# Astigmatism stroke of an electrostatic membrane mirror

## Model and conventions

A circular membrane of radius $b$ is clamped to a flat frame and held under a uniform, isotropic tension $T$, a force per unit length. Its metal coating is both the mirror and the grounded electrode. The beam fills a concentric pupil of radius $a<b$, and we write $s=a/b$. The deflection $w(r,\phi)$ is counted positive toward a plane of drive electrodes a distance $d$ behind the membrane.

We assume a static load, small slopes, no bending stiffness and a tension that the deflection leaves unchanged. A pressure $P(r,\phi)$ then produces the deflection given by

$$
T\nabla^2 w=-P,\qquad w(b,\phi)=0 . \tag{1}
$$

The electrode ring $a<r<b$ is divided into four equal sectors. The two opposite sectors in which $\cos2\phi>0$ are held at a voltage $V$. The other two, and the disc behind the pupil, are grounded. We take the parallel-plate pressure at the undeflected gap, without fringing fields, so that the pressure switches between $0$ and

$$
p=\frac{\varepsilon_0V^2}{2d^2}.
$$

Inside the pupil $P=0$. In the ring $P$ is a square wave in angle, with the Fourier series

$$
P=\frac p2+\frac{2p}{\pi}\left(\cos2\phi-\frac13\cos6\phi+\frac15\cos10\phi-\dots\right). \tag{2}
$$

The tension is uniform and the boundary is circular, so each angular harmonic of the load drives the same harmonic of the deflection. Astigmatism belongs to the component $u(r)\cos2\phi$, where

$$
u(r)=\frac1\pi\int_0^{2\pi}w(r,\phi)\cos2\phi\,d\phi . \tag{3}
$$

We call a surface of the form $r^2\cos2\phi$ pure astigmatism. The **stroke** is its amplitude at the pupil edge, $A=u(a)$, which is half the peak-to-valley height of this component of the surface. On reflection at normal incidence the optical path changes by twice the surface displacement.

Equation (1) is the condition for a minimum of the energy $\int\left(\tfrac12T|\nabla w|^2-Pw\right)dS$ among shapes that vanish on the rim. After the angular integration, the $\cos2\phi$ component contributes

$$
U[u]=\frac{\pi T}{2}\int_0^b\left(u'^2+\frac{4u^2}{r^2}\right)r\,dr-2p\int_a^b u\,r\,dr . \tag{4}
$$

The example is a metal-coated nitride membrane of diameter 50 mm with a pupil of diameter 35 mm, so that $s$ = 0.70. We assume a tension of 100 N/m for the coated film, a gap of 0.1 mm and a drive of 100 V, which give $p$ = 4.43 Pa. The deflections and voltages quoted below belong to this model.

## A wrong attempt

**The following argument is wrong, and so are its results (W1) to (W3).**

The whole membrane is coated and reflects, so take the whole membrane as the pupil. Astigmatism on a pupil of radius $b$ has the radial profile

$$
u(r)=B\,\frac{r^2}{b^2},\qquad 0\le r\le b, \tag{W1}
$$

and the stroke $B$ follows from minimising the energy. With this profile $u'^2+4u^2/r^2=8B^2r^2/b^4$, and Eq. (4) becomes

$$
U=\pi TB^2-\frac{pb^2}{2}\,(1-s^4)\,B .
$$

Setting $dU/dB=0$ gives

$$
B=\frac{pb^2}{4\pi T}\,(1-s^4). \tag{W2}
$$

A beam of radius $a$ samples the central part of this saddle and finds at its own edge the amplitude

$$
A_{\rm wrong}=s^2B=\frac{pa^2}{4\pi T}\,(1-s^4). \tag{W3}
$$

For the example, the attempt promises a stroke of 1673 nm over the full membrane and of 820 nm over the 35 mm pupil.

## The symptom

Evaluate the proposed surface at the frame. It gives $w(b,\phi)=B\cos2\phi$, so the rim rises and falls by 1673 nm although it is clamped. The other angular harmonics cannot cancel this displacement, because they are orthogonal to $\cos2\phi$ on the circle $r=b$.

The error also shows inside the pupil, where it can be detected without solving the sector problem. Suppose that all four sectors are driven. The load is then axisymmetric, the pupil stays flat, and the balance of transverse forces on a disc of radius $r>a$ reads

$$
-2\pi rT\,\frac{dw}{dr}=\pi p\,(r^2-a^2).
$$

Integration inward from the rim gives the largest deflection under this load, which is that of the flat centre:

$$
W=\frac{p}{T}\left[\frac{b^2-a^2}{4}-\frac{a^2}{2}\ln\frac ba\right]. \tag{5}
$$

By the maximum principle for Poisson's equation, a non-negative pressure on a clamped membrane produces a non-negative deflection. Apply this to the two driven sectors, and again to the two sectors that would complete the ring. The two deflections are non-negative and add up to that of the full ring, so the sector problem obeys $0\le w\le W$ everywhere.

Under this restriction the integral in Eq. (3) is largest if $w=W$ where $\cos2\phi>0$ and $w=0$ elsewhere. At every radius, therefore,

$$
u(r)\le\frac{2}{\pi}\,W. \tag{6}
$$

In the example $W$ = 1110 nm, which is 1.1 per cent of the gap, and the bound (6) is 707 nm. Both predictions of the attempt exceed it: 1673 nm at the rim and 820 nm at the pupil edge.

The conflict grows as the electrode ring narrows. For a width $\delta=b-a\ll b$, the leading terms of Eqs. (5) and (W2) are

$$
W\simeq\frac{p}{T}\,\frac{\delta^2}{2},\qquad B\simeq\frac{p\,b\,\delta}{\pi T}.
$$

Let $\delta\to0$ while the force per unit length of the ring, $p\delta$, is held fixed. Then $W\to0$: a load placed against the frame is carried by the frame and deflects nothing. The attempt predicts that the same load still bends the entire mirror by a finite amount.

## The faulty line

The fault is (W1). The integrals and the minimisation that follow it are carried out correctly, but on a shape that the membrane cannot take. The clamp requires $u(b)=0$, and for the profile (W1) this forces $B=0$. **No pressure distribution produces pure astigmatism over the whole of a clamped membrane.** A fit of $r^2\cos2\phi$ to the whole surface can return a nonzero coefficient, but the residual of the fit then cancels the fitted term at the rim.

To see what the attempt has lost, let $\psi=(r/b)^2\cos2\phi$, which satisfies $\nabla^2\psi=0$. Multiply Eq. (1) by $\psi$ and integrate over the membrane. Green's second identity, with $w=0$ on the rim, gives

$$
\int P\,\psi\,dS+\oint_{r=b}T\,\frac{\partial w}{\partial r}\,\psi\,dl=0 . \tag{7}
$$

The first term is the work of the pressure in the virtual displacement $\psi$, and it equals $pb^2(1-s^4)/2$. In the second term, $T\,\partial w/\partial r$ is the transverse force per unit length that the frame exerts on the membrane. The displacement $\psi$ moves the rim, so this force does work as well, and its work cancels that of the pressure. The attempt omitted the force of the frame and balanced the whole work of the pressure against the tension energy.

The relation $\nabla^2\psi=0$ has a second consequence. By Eq. (1), a region whose shape is pure astigmatism carries no pressure, so the shape must be imposed from outside that region. The ring between the pupil and the frame has two tasks: it carries the load, and it brings the deflection back to zero at the rim.

## The mended derivation

We keep the astigmatic profile inside the pupil and let Eq. (1) determine the profile in the ring. Define

$$
K=\frac{p}{2\pi T}.
$$

The $\cos2\phi$ term of Eq. (2) has the amplitude $2p/\pi=4\cdot KT$, so the radial equation is

$$
u''+\frac{u'}{r}-\frac{4u}{r^2}=
\begin{cases}
0, & r<a,\\
-4\cdot K, & a<r<b.
\end{cases} \tag{8}
$$

The solution must be finite at the centre and vanish at $r=b$. Both $u$ and $u'$ are continuous at $r=a$, because the membrane is unbroken and no line force acts there.

The homogeneous solutions are $r^2$ and $r^{-2}$. Inside the pupil the second is excluded, which leaves

$$
u=A\,\frac{r^2}{a^2},\qquad r\le a . \tag{9}
$$

The $\cos2\phi$ component is thus pure astigmatism throughout the pupil.

In the ring, the operator on the left of Eq. (8) turns $r^2\ln(b/r)$ into $-4$. A particular solution is therefore $Kr^2\ln(b/r)$, and it vanishes at the rim. Adding the homogeneous combination that also vanishes there, with a constant $C$, gives

$$
\frac{u}{r^2}=K\ln\frac br+C\left(1-\frac{b^4}{r^4}\right),\qquad a\le r\le b .
$$

Continuity of $u$ and $u'$ is equivalent to continuity of $u/r^2$ and its derivative. By Eq. (9), $u/r^2$ is constant inside the pupil, so its derivative must vanish at $r=a$:

$$
-\frac Ka+C\,\frac{4b^4}{a^5}=0,\qquad C=\frac{Ks^4}{4}.
$$

The profile in the ring is then

$$
u=Kr^2\left[\ln\frac br-\frac14\left(\frac{a^4}{r^4}-\frac{a^4}{b^4}\right)\right]. \tag{10}
$$

Its value at $r=a$ is the stroke:

$$
\boxed{\,A=\frac{pa^2}{2\pi T}\left[\ln\frac ba-\frac14\left(1-\frac{a^4}{b^4}\right)\right]} \tag{11}
$$

The remaining terms of Eq. (2) do not alter this amplitude. The mean pressure $p/2$ displaces the pupil uniformly by $W/2$, and the higher harmonics are orthogonal to $\cos2\phi$. Driving the other pair of sectors reverses the sign of the astigmatism.

### Checks

Denote the bracket in Eq. (11) by $\Lambda(s)$. It can be written as

$$
\Lambda(s)=\int_s^1\frac{1-t^4}{t}\,dt ,
$$

which is positive for $0<s<1$. Near $s=1$ the integrand is $4(1-t)$ to leading order, so $\Lambda\simeq2(1-s)^2$ and

$$
A\simeq\frac{p\,\delta^2}{\pi T}. \tag{12}
$$

The stroke vanishes quadratically as the pupil approaches the frame, with the same power of $\delta$ as the bound (6).

Equation (10) gives the slope $u'(b)=-Kb(1-s^4)$ at the rim. The work of the frame in Eq. (7) is then $\pi Tb\,u'(b)=-pb^2(1-s^4)/2$, which cancels the work of the pressure as required.

The energy method reproduces Eq. (11) with the following trial function, which respects the clamp. Keep Eq. (9) in the pupil and continue it into the ring with the homogeneous solution that vanishes at the rim,

$$
u=A\,\frac{b^4/r^2-r^2}{b^4/a^2-a^2}.
$$

Equation (4) becomes

$$
U=\frac{2\pi TA^2-2pa^2\Lambda A}{1-s^4}.
$$

Its minimum lies at $A=pa^2\Lambda/(2\pi T)$, in agreement with Eq. (11).

## The size of the error

Dividing (W3) by Eq. (11) compares the two amplitudes at the same pupil edge:

$$
\frac{A_{\rm wrong}}{A}=\frac{1-s^4}{2\Lambda(s)}. \tag{13}
$$

Pressure and tension cancel, so this ratio is independent of the assumed parameters. For the 35 mm pupil on the 50 mm membrane, $\Lambda$ = 0.167, and the attempt overstates the stroke by a factor of **2.28**. The full-membrane stroke $B$ that it promised is 4.65 times the stroke available in the pupil.

The astigmatic part of the reflected wavefront is $2\cdot A\,(r/a)^2\cos2\phi$. Its peak-to-valley height is four times the stroke $A$. The mean of $(r/a)^4\cos^22\phi$ over the pupil is $1/6$, so its root-mean-square value is $(2/\sqrt6)\,A$. With the assumed parameters these formulas give the following values.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Surface amplitude at the rim (nm) | 1673 | 0 |
| Surface amplitude at the pupil edge (nm) | 820 | 360 |
| Wavefront astigmatism in the pupil, peak to valley (nm) | 3279 | 1439 |
| Wavefront astigmatism in the pupil, rms (nm) | 669 | 294 |
| Voltage for a stroke of 500 nm (V) | 78 | 118 |

The mended stroke lies below the bound of 707 nm. The last row uses $A\propto V^2$: a driver sized from the wrong formula delivers 219 nm instead of 500 nm, and its voltage must be raised by a factor of 1.51.

With a wider pupil of diameter 45 mm and the electrodes again starting at its edge, the same pressure gives a stroke of 69 nm, and the ratio (13) is 8.87. As $a\to b$ the ratio diverges as $b/\delta$.

At fixed $b$, $p$ and $T$ the stroke is proportional to $s^2\Lambda(s)$, whose derivative is

$$
\frac{d}{ds}\left(s^2\Lambda\right)=s\left[2\Lambda-(1-s^4)\right].
$$

The bracket has the derivative $(6s^4-2)/s$. It falls from $+\infty$ to a negative minimum at $s^4=1/3$ and then rises to zero at $s=1$, so it has a single root between $0$ and $1$, at $s$ = 0.494. This root marks the maximum of the stroke. It is also the point at which the ratio (13) equals one, so a comparison of pupil-edge amplitudes at this one radius would conceal the slip. For the 50 mm membrane the largest stroke is 505 nm, reached with a pupil of diameter 24.7 mm, and the 35 mm pupil retains 71 per cent of it.

The curve of the attempt (W3) cuts that of the mended stroke (11) exactly at the latter's maximum. Both are plotted against the pupil diameter for the 50 mm membrane, with $p$ = 4.43 Pa, $T$ = 100 N/m and the electrodes always starting at the pupil edge. The attempt understates the stroke for pupils smaller than 24.7 mm and overstates it for larger ones, and near the frame it falls to zero only linearly in $\delta$, whereas the mended stroke vanishes quadratically.

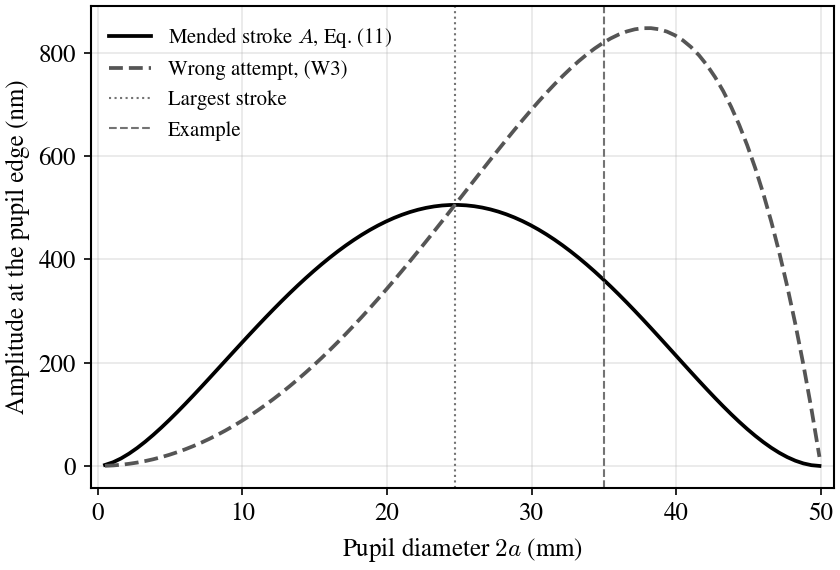

